# The Knyazev–Neymeyr bound for preconditioned inverse iteration

## 1. Premises and statement

Let $H$ be a real symmetric matrix that represents a Hamiltonian in a finite orthonormal basis. Its distinct eigenvalues, called levels, are $\lambda_1<\lambda_2<\dots$, and each may be degenerate. The energy of a nonzero vector $x$ is its Rayleigh quotient $\lambda=x^{\mathsf T}Hx/x^{\mathsf T}x$. One step of preconditioned inverse iteration applies a matrix $T$, the preconditioner, to the residual $Hx-\lambda x$ and subtracts the result:

$$x'=x-T(Hx-\lambda x). \tag{1}$$

The Rayleigh quotient of $x'$ is written $\lambda'$. We use the Euclidean norm $\|x\|$ and the $H$-norm $\|x\|_H=\sqrt{x^{\mathsf T}Hx}$. The norm of a matrix is the largest factor by which it stretches the corresponding vector norm. There are three premises.

- **P1.** $H$ is positive definite: the zero of energy is chosen so that $\lambda_1>0$.
- **P2.** $T$ is a real matrix with $\|I-TH\|_H\le g$, where $I$ is the identity and $0\le g<1$.
- **P3.** The energy of $x$ lies between two neighbouring levels: $\lambda_k\le\lambda<\lambda_{k+1}$.

P2 is a statement about linear systems. For $Hw=c$, the update $w\to w-T(Hw-c)$ multiplies the error of $w$ by $I-TH$. If $T$ stands for one linear multigrid cycle, P2 says that the cycle leaves at most the fraction $g$ of the error, measured in the $H$-norm.

The position of an energy relative to the two levels is measured by

$$\Delta(\lambda)=\frac{\lambda-\lambda_k}{\lambda_{k+1}-\lambda}.$$

Its derivative is $(\lambda_{k+1}-\lambda_k)/(\lambda_{k+1}-\lambda)^2$, so $\Delta$ increases throughout $\lambda<\lambda_{k+1}$. It is negative below $\lambda_k$, zero at $\lambda_k$ and equal to 1 midway between the levels.

**Theorem (Knyazev–Neymeyr).** Under P1–P3, $x'\ne0$ and $\lambda'\le\lambda$. Moreover, either $\lambda'<\lambda_k$ or

$$\frac{\lambda'-\lambda_k}{\lambda_{k+1}-\lambda'}\le s^2\,\frac{\lambda-\lambda_k}{\lambda_{k+1}-\lambda},\qquad s=g+(1-g)\frac{\lambda_k}{\lambda_{k+1}}. \tag{2}$$

No smaller factor that depends on just $g$, $\lambda_k$ and $\lambda_{k+1}$ can replace $s^2$.

Since $\Delta$ is negative below $\lambda_k$, both alternatives are contained in the single inequality $\Delta(\lambda')\le s^2\Delta(\lambda)$. This is the form we shall prove.

## 2. A solvable case, and why the factor cannot be smaller

> **Predict.** What does step (1) become for $T=H^{-1}$? What is added to that result for a general $T$?

For $T=H^{-1}$ the two terms $x$ cancel and leave $x'=\lambda H^{-1}x$, a step of inverse iteration. For a general $T$,

$$x'=\lambda H^{-1}x+(I-TH)\,(x-\lambda H^{-1}x), \tag{3}$$

as multiplying out the brackets confirms. The step is therefore inverse iteration plus an error term, and P2 controls the size of that term.

Now take $T=(1-g)H^{-1}$. Then $I-TH=gI$, so P2 holds with equality, and (3) becomes $x'=gx+(1-g)\lambda H^{-1}x$. A component of $x$ that belongs to the level $\lambda_j$ is multiplied by $g+(1-g)\lambda/\lambda_j$.

Let $x=c_ke_k+c_{k+1}e_{k+1}$, where $e_k$ and $e_{k+1}$ are unit eigenvectors of the two levels and both coefficients are nonzero.

> **Predict.** Express $\Delta(\lambda)$ through the two coefficients. By what factor does one step change it?

The energy is the mean of $\lambda_k$ and $\lambda_{k+1}$ with weights proportional to $c_k^2$ and $c_{k+1}^2$. Its distances from the lower and the upper level are therefore in the ratio $\Delta(\lambda)=c_{k+1}^2/c_k^2$. The new vector lies in the same plane, so

$$\frac{\Delta(\lambda')}{\Delta(\lambda)}=\left[\frac{g+(1-g)\lambda/\lambda_{k+1}}{g+(1-g)\lambda/\lambda_k}\right]^2. \tag{4}$$

Let $c_{k+1}\to0$, so that $\lambda\to\lambda_k$. The denominator in the bracket tends to 1 and the numerator to $s$. The ratio (4) thus comes arbitrarily close to $s^2$, while $\lambda'$ stays above $\lambda_k$. Any smaller factor in (2) would be violated by one of these vectors, which proves the last sentence of the theorem.

It remains to show that no other preconditioner and no other vector allowed by P1–P3 gives a ratio above $s^2$.

## 3. The new vector lies in a ball

> **Predict.** P2 is written in the $H$-norm. Which change of variables turns it into a Euclidean statement, and what happens to the Rayleigh quotient?

By P1, $H$ has a positive definite square root. Define

$$y=H^{1/2}x,\qquad B=H^{-1},\qquad E=H^{1/2}(I-TH)H^{-1/2}.$$

For any vector $w$ we have $\|H^{1/2}w\|=\|w\|_H$, so P2 reads $\|E\|\le g$. Rescaling $x$ rescales $x'$ by the same factor and changes neither energy, so we may take $\|y\|=1$. The Rayleigh quotient of $B$ at $y$ is then

$$\mu=y^{\mathsf T}By=\frac{x^{\mathsf T}x}{x^{\mathsf T}Hx}=\frac1\lambda .$$

Lowering $\lambda$ is the same as raising $\mu$.

Multiply (3) by $\mu H^{1/2}$ and call the result $z=\mu H^{1/2}x'$. Because $\mu\lambda=1$ and $H^{1/2}$ commutes with $B$,

$$z=By-Er,\qquad r=By-\mu y .$$

The bound on $E$ now gives

$$\|z-By\|\le g\,\|r\|. \tag{5}$$

The vector $z$ lies in a ball with centre $By$ and radius $g\|r\|$. The rest of the proof uses the preconditioner through (5) alone.

> **Predict.** Can this ball contain the origin?

It cannot. The definition of $\mu$ gives $y^{\mathsf T}r=0$, so $\|By\|^2=\mu^2+\|r\|^2$. The centre is farther than $\|r\|$ from the origin, and the radius is at most $\|r\|$. Hence $z\ne0$ and $x'\ne0$, and the new quotient

$$\mu'=\frac{z^{\mathsf T}Bz}{z^{\mathsf T}z}=\frac1{\lambda'}$$

is well defined.

## 4. The value that the new quotient has to reach

Write the two relevant eigenvalues of $B$ and their difference as

$$p=\frac1{\lambda_k},\qquad q=\frac1{\lambda_{k+1}},\qquad d=p-q>0 .$$

P3 becomes $q<\mu\le p$. The factor in (2) is $s=g+(1-g)q/p$, which lies strictly between 0 and 1 and obeys

$$sp-q=gd,\qquad p(1-s)=(1-g)d. \tag{6}$$

Next, write $\mu$ as a weighted mean of $p$ and $q$:

$$\mu=up+vq,\qquad u=\frac{\mu-q}{d}>0,\qquad v=\frac{p-\mu}{d}\ge0,\qquad u+v=1 .$$

These weights are defined by the number $\mu$; the vector $y$ may have components on all levels. Inserting the reciprocals gives

$$\frac vu=\frac{p-\mu}{\mu-q}=\frac{\lambda_{k+1}}{\lambda_k}\,\Delta(\lambda). \tag{7}$$

The ratio of the weights is thus a fixed multiple of $\Delta$.

> **Predict.** Which weighted mean $\nu$ of $p$ and $q$ corresponds to a value of $\Delta$ that is $s^2$ times the old one?

Multiply the weight $v$ by $s^2$ and normalise again:

$$\nu=\frac{up+s^2vq}{D},\qquad D=u+s^2v,\qquad 0<D\le1 .$$

The distances of $\nu$ from the two ends are

$$p-\nu=\frac{s^2vd}{D},\qquad \nu-q=\frac{ud}{D}. \tag{8}$$

Their ratio is $s^2v/u$, so (7), applied to $\nu$ in place of $\mu$, gives $\Delta(1/\nu)=s^2\Delta(\lambda)$. The first distance is nonnegative, and the second is at least $ud=\mu-q$ because $D\le1$. Therefore $\mu\le\nu\le p$.

Suppose we can show that $\mu'\ge\nu$. Then $\lambda'\le1/\nu\le\lambda$, and since $\Delta$ increases, $\Delta(\lambda')\le s^2\Delta(\lambda)$. The theorem is thereby reduced to the claim that

$$Q=z^{\mathsf T}(B-\nu I)\,z\ge0 \tag{9}$$

for every $z$ in the ball (5). In Sections 5 to 7 we take $0<g<1$; the case $g=0$ follows at the end of Section 7.

## 5. Eliminating the unknown vector

The quadratic form $Q$ is indefinite, because $B$ has the eigenvalue $q<\nu$ and, for $v>0$, the eigenvalue $p>\nu$. A proof of (9) must therefore use the constraint (5).

> **Predict.** What can be added to $Q$ that does not increase it inside the ball, yet makes the coefficient of each squared component of $z$ positive?

Add a positive multiple of $\|z-By\|^2-g^2\|r\|^2$, which by (5) is at most zero. Call the multiplier $t=\nu+a$, with a number $a>0$ still to be chosen:

$$Q\ge Q+t\left(\|z-By\|^2-g^2\|r\|^2\right).$$

Choose an orthonormal eigenbasis of $B$, with eigenvalues $b_i>0$ repeated according to their degeneracy. Let $y_i$ and $z_i$ be the components in this basis. The components of $r$ are $(b_i-\mu)y_i$, and the inequality becomes

$$Q\ge\sum_i\left[(b_i-\nu)z_i^2+t(z_i-b_iy_i)^2-tg^2(b_i-\mu)^2y_i^2\right].$$

The coefficient of $z_i^2$ is $b_i-\nu+t=b_i+a$, which is positive. Complete the square in each term, dropping the index for the moment:

$$(b-\nu)z^2+t(z-by)^2=(b+a)\left(z-\frac{tby}{b+a}\right)^2+t\,\frac{b^2(b-\nu)}{b+a}\,y^2. \tag{10}$$

To verify this, compare coefficients. Both sides contain $(b+a)z^2$ and $-2tbyz$. On the right the coefficient of $y^2$ is $tb^2(t+b-\nu)/(b+a)=tb^2$, as on the left.

The first term on the right of (10) is nonnegative, and omitting it cannot raise the sum. What remains does not contain $z$:

$$Q\ge t\sum_iy_i^2f(b_i),\qquad f(b)=\frac{b^2(b-\nu)}{b+a}-g^2(b-\mu)^2. \tag{11}$$

> **Predict.** Inequality (11) holds for each $a>0$. Which $a$ matches the slowest case of Section 2, where the ratio of the two components was multiplied by $s$?

The omitted squares vanish when $z_i=tb_iy_i/(b_i+a)$. For this vector, the ratio of the component at $q$ to the component at $p$ is that of $y$ multiplied by $q(p+a)/[p(q+a)]$. Setting this factor equal to $s$ gives $a(sp-q)=pq(1-s)$. By (6) this is $agd=q(1-g)d$. We therefore choose

$$a=\frac{1-g}{g}\,q,\qquad\text{so that}\qquad q+a=\frac qg,\qquad p+a=\frac{sp}{g}. \tag{12}$$

This value is positive, so it is an admissible choice in (11).

## 6. From all levels to two

The sum in (11) is an average of $f$ over the spectrum of $B$. Its weights satisfy

$$\sum_iy_i^2=1,\qquad\sum_iy_i^2b_i=\mu .$$

In addition, no $b_i$ lies strictly between $q$ and $p$, because $\lambda_k$ and $\lambda_{k+1}$ are neighbouring levels.

> **Predict.** For which functions do these two sums fix the average? How could such a function give a lower bound on the average of $f$?

They fix the average of any function $\ell(b)$ whose graph is a straight line: it equals $\ell(\mu)$. It is therefore enough to find a line that lies nowhere above $f$ on the spectrum. Take the line through the values of $f$ at $q$ and $p$,

$$\ell(b)=\frac{(b-q)f(p)+(p-b)f(q)}{d}.$$

To find $f-\ell$, first divide out the fraction in $f$, using $t=\nu+a$:

$$\frac{b^2(b-\nu)}{b+a}=b^2-tb+at-\frac{a^2t}{b+a}.$$

Thus $f$ is the sum of $(1-g^2)b^2$, a polynomial of degree at most one, and $-a^2t/(b+a)$. Subtracting the line through the values at $q$ and $p$ is a linear operation, so each part can be treated separately.

1. The polynomial of degree at most one coincides with its line and contributes nothing.
2. The function $b^2$ minus its line is a quadratic with leading coefficient 1 and zeros at $p$ and $q$. It equals $(b-p)(b-q)$.
3. The function $1/(b+a)$ minus its line, multiplied by $b+a$, is a quadratic with zeros at $p$ and $q$ and with the value 1 at $b=-a$. The difference is therefore $(b-p)(b-q)/[(b+a)(p+a)(q+a)]$.

Adding the parts gives

$$f(b)-\ell(b)=(b-p)(b-q)\,G(b), \tag{13}$$

$$G(b)=1-g^2-\frac{a}{b+a}\cdot\frac{a}{q+a}\cdot\frac{\nu+a}{p+a}.$$

> **Predict.** Bound each of the three fractions in $G$. What sign does $G$ have for $b>0$?

All three fractions are positive. The first is below 1 because $b>0$, which P1 guarantees on the spectrum. The second equals $1-g$ by (12). The third is at most 1 because $\nu\le p$. Hence

$$G(b)>1-g^2-(1-g)=g(1-g)>0 .$$

The product $(b-p)(b-q)$ is negative between $q$ and $p$ and nonnegative elsewhere. No eigenvalue lies in that open interval, so (13) gives $f(b_i)\ge\ell(b_i)$ for every $i$. Averaging with the weights $y_i^2$ yields

$$\sum_iy_i^2f(b_i)\ge\ell(\mu)=u\,f(p)+v\,f(q). \tag{14}$$

The right side contains two levels, whatever the size of the matrix and however $x$ is spread over the spectrum.

## 7. The two-level expression

> **Predict.** Insert (8) and (12) into $f(p)$ and $f(q)$. Which factor will be common to all terms of $uf(p)+vf(q)$?

With $p-\mu=vd$ and $\mu-q=ud$, the two values are

$$f(p)=\frac{g\,p^2}{sp}\cdot\frac{s^2vd}{D}-g^2v^2d^2=\frac{g\,sp\,vd}{D}-g^2v^2d^2,$$

$$f(q)=-\frac{g\,q^2}{q}\cdot\frac{ud}{D}-g^2u^2d^2=-\frac{g\,q\,ud}{D}-g^2u^2d^2 .$$

After multiplication by $u$ and $v$ respectively, each term contains $g\,uvd$:

$$uf(p)+vf(q)=\frac{g\,uvd\,(sp-q)}{D}-g^2uvd^2(v+u).$$

Now use $sp-q=gd$ from (6) and $u+v=1$, and combine the result with (11) and (14):

$$Q\ge t\,g^2d^2\,uv\left(\frac1D-1\right)\ge0. \tag{15}$$

The last inequality holds because $0<D\le1$. This establishes (9), and with it the theorem for $0<g<1$.

If $\lambda>\lambda_k$, then $v>0$ and $D<1$, so $Q>0$ and the inequality (2) is strict. For $g>0$ the factor $s^2$ is thus approached as $\lambda\to\lambda_k$, as in Section 2, without being reached above $\lambda_k$.

> **Predict.** The choice (12) divides by $g$. How can the case $g=0$ be recovered without a new calculation?

A preconditioner that satisfies P2 with $g=0$ also satisfies it with any $g$ between 0 and 1. The energies $\lambda$ and $\lambda'$ do not depend on which bound we quote. The inequality $\Delta(\lambda')\le s^2\Delta(\lambda)$ therefore holds for all these $g$, and letting $g\to0$ gives it with $s=\lambda_k/\lambda_{k+1}$. The proof is complete.

Solving $\Delta(1/\nu)=s^2\Delta(\lambda)$ for $1/\nu$ puts the result in the form of a ceiling on the new energy:

$$\lambda'\le\frac{\lambda_k+s^2\Delta(\lambda)\,\lambda_{k+1}}{1+s^2\Delta(\lambda)}. \tag{16}$$

## 8. Repeated steps and many occupied states

For $k=1$ the alternative $\lambda'<\lambda_1$ is impossible, since a Rayleigh quotient is a weighted mean of the levels. The energy does not rise, so P3 holds again after each step and the bound can be applied repeatedly.

> **Predict.** For $k>1$ the theorem allows the energy to fall below $\lambda_k$. How can the iteration be kept on level $k$ without making $g$ larger?

Suppose the eigenvectors of all lower levels are known. Let $P$ be the orthogonal projector onto the space perpendicular to them. Any eigenvectors already found at $\lambda_k$ may be removed as well, provided at least one remains. Start with $Px=x$ and iterate

$$x'=x-PT(Hx-\lambda x).$$

The projector commutes with $H$, so the residual and the new vector both stay in the range of $P$. It also commutes with $H^{1/2}$, which gives $\|Pw\|_H\le\|w\|_H$ for any $w$. For $w$ in the range of $P$,

$$\|(I-PTH)w\|_H=\|P(I-TH)w\|_H\le g\,\|w\|_H .$$

Thus P1 and P2 hold on this subspace, with the preconditioner $PT$ and the same $g$. The lowest level there is $\lambda_k$. If the starting energy satisfies P3 and has $\Delta=\Delta_0$, induction gives, for the energy $\lambda^{(n)}$ after $n$ steps,

$$\Delta(\lambda^{(n)})\le s^{2n}\Delta_0. \tag{17}$$

This also controls the vector. Let $\theta$ be the angle between the iterate and the eigenspace of $\lambda_k$. The weight $\sin^2\theta$ sits on levels at or above $\lambda_{k+1}$, so $\lambda\ge\lambda_k\cos^2\theta+\lambda_{k+1}\sin^2\theta$. Rearranging, and using $\lambda\ge\lambda_k$,

$$\sin^2\theta\le\frac{\lambda-\lambda_k}{\lambda_{k+1}-\lambda_k}\le\Delta(\lambda). \tag{18}$$

By (17), a tolerance $\Delta\le\varepsilon$, with $\varepsilon<\Delta_0$, is guaranteed after

$$n=\left\lceil\frac{\ln(\Delta_0/\varepsilon)}{2\ln(1/s)}\right\rceil \tag{19}$$

steps, where the brackets mean rounding up. The definition of $s$ can be written as

$$1-s=(1-g)\,\frac{\lambda_{k+1}-\lambda_k}{\lambda_{k+1}}. \tag{20}$$

The guaranteed rate is set by the product of the preconditioner's quality $1-g$ and the relative gap above the level. At fixed $g$, neither the dimension of the matrix nor its largest eigenvalue enters (19).

## 9. Illustration: a cubic quantum box

Take a model semiconductor dot: one electron in a cube of side $L$ = 10 nm with hard walls, zero potential inside and an assumed effective mass $m^*$ of 0.25 electron masses. Divide each edge into $N$ = 32 intervals of length $h=L/N$, and represent each second derivative by the three-point difference. The preconditioner is a multigrid cycle assumed to satisfy P2 with $g$ = 0.2. All numbers below belong to this model.

Along one edge, the grid function $\sin(\alpha\pi i/N)$ vanishes at the walls $i=0$ and $i=N$. The negative second difference multiplies it by $[2-2\cos(\alpha\pi/N)]/h^2=4\sin^2(\alpha\pi/2N)/h^2$. Products of three such functions are eigenvectors of $H$, with energies

$$\lambda_{\alpha\beta\gamma}=\frac{2\hbar^2}{m^*h^2}\left(\sin^2\frac{\alpha\pi}{2N}+\sin^2\frac{\beta\pi}{2N}+\sin^2\frac{\gamma\pi}{2N}\right),$$

where each index runs from 1 to $N-1$. These energies are positive, so P1 holds, and they increase with each index.

Let the 11 orbitals of the lowest five levels be occupied. Treat each with the projected iteration of Section 8, with $P$ built from the eigenvectors below it. Start each midway between its level and the next, at $\Delta_0$ = 1, and ask for $\varepsilon$ = 10⁻⁸.

> **Predict.** Will the guaranteed number of steps rise steadily with the level? Use (20) before reading the table.

| $k$ | Indices | Orbitals | $\lambda_k$ (meV) | Relative gap | $s$ | Steps from (19) |
|---|---|---|---|---|---|---|
| 1 | (1,1,1) | 1 | 45.09 | 0.499 | 0.601 | 19 |
| 2 | (2,1,1) | 3 | 90.03 | 0.333 | 0.734 | 30 |
| 3 | (2,2,1) | 3 | 135.0 | 0.179 | 0.857 | 60 |
| 4 | (3,1,1) | 3 | 164.5 | 0.0859 | 0.931 | 130 |
| 5 | (2,2,2) | 1 | 179.9 | 0.141 | 0.887 | 78 |

The first empty level is (3,2,1), at 209.4 meV. No level has been skipped: any other triple, in descending order, has indices at least as large as those of (3,2,1) or of (4,1,1), and the latter lies higher, at 267.6 meV.

The count does not rise steadily. It is largest for level 4, which has the smallest relative gap of the five. Summed over the 11 orbitals, 757 steps suffice, each with one multigrid cycle.

Now follow the ground state through its first step. It starts at 67.56 meV, and the factor in (2) is $s^2$ = 0.3608. By (16), one step brings the energy to at most 57.00 meV, for any starting vector of that energy and any cycle with the assumed $g$. After 19 steps, (18) limits the energy error to 4.5 × 10⁻⁷ meV.

> **Predict.** Replace the cycle by the preconditioner $(1-g)H^{-1}$ of Section 2, and start from a mixture of the two lowest levels. Does the ratio $\Delta(\lambda')/\Delta(\lambda)$ move towards $s^2$ or away from it when the start is closer to the ground state?

From the midpoint, (4) gives the ratio 0.3274 and a new energy of 56.17 meV, below the ceiling. From a start with $\Delta$ = 0.01, the ratio is 0.3598. It has moved towards $s^2$ and remains below it, as Sections 2 and 7 require.

The ratio climbs towards the bound $s^2$ = 0.3608 as the start approaches the ground state, and it never crosses that line. The curve is (4) for mixtures of the two lowest levels of the box, with $g$ = 0.2, plotted against the starting value of $\Delta$. The bound is thus sharp close to convergence, while starts farther from the ground state reduce $\Delta$ somewhat faster than guaranteed.

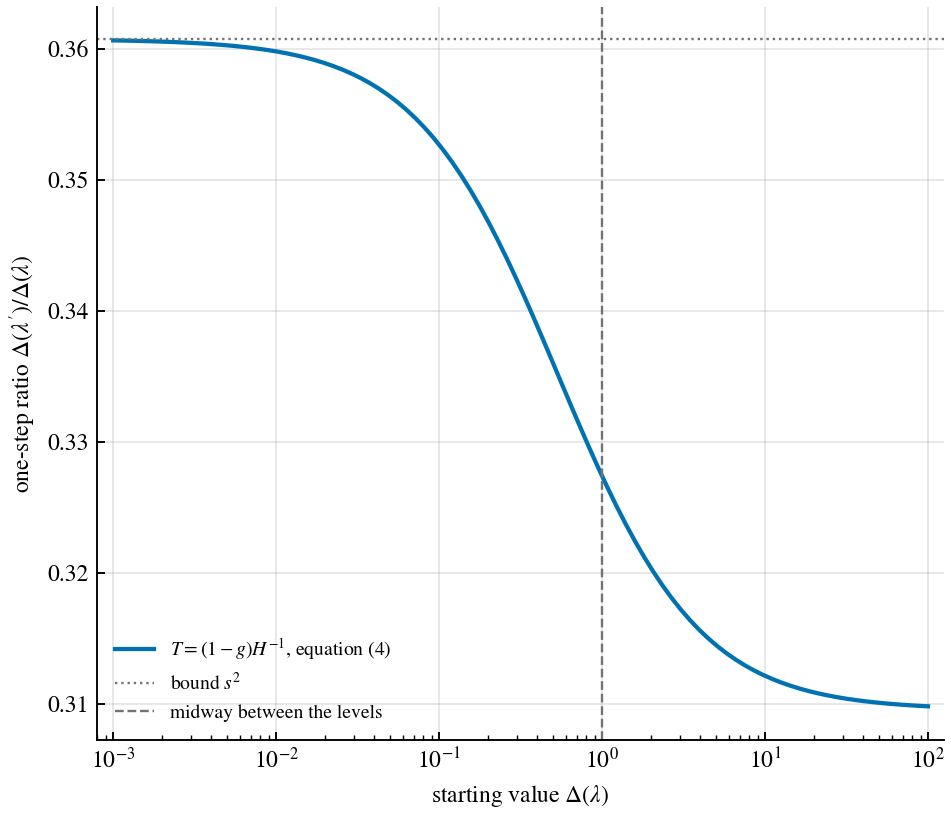

> **Predict.** Which changes the guaranteed count for the ground state more: replacing the multigrid cycle by $H^{-1}$, or replacing it by the best multiple of the identity?

For $T=H^{-1}$ we have $g=0$, and (19) gives 14 steps. For $T=\tau I$, the norm in P2 is the larger of $|1-\tau\lambda_1|$ and $|1-\tau\lambda_{\max}|$, where $\lambda_{\max}$ is the highest level. It is smallest when the two are equal, at $\tau=2/(\lambda_1+\lambda_{\max})$. The highest level has all three indices equal to $N-1$, which turns each sine of the lowest level into a cosine, so

$$g=\frac{\lambda_{\max}-\lambda_1}{\lambda_{\max}+\lambda_1}=\cos^2\frac{\pi}{2N}-\sin^2\frac{\pi}{2N}=\cos\frac{\pi}{N}.$$

On this grid that is 0.9952, and (19) gives 3828 steps. The second replacement changes the count more: the multigrid cycle lowers the guarantee from 3828 steps to 19, and the inverse of $H$ would lower it by a further 5.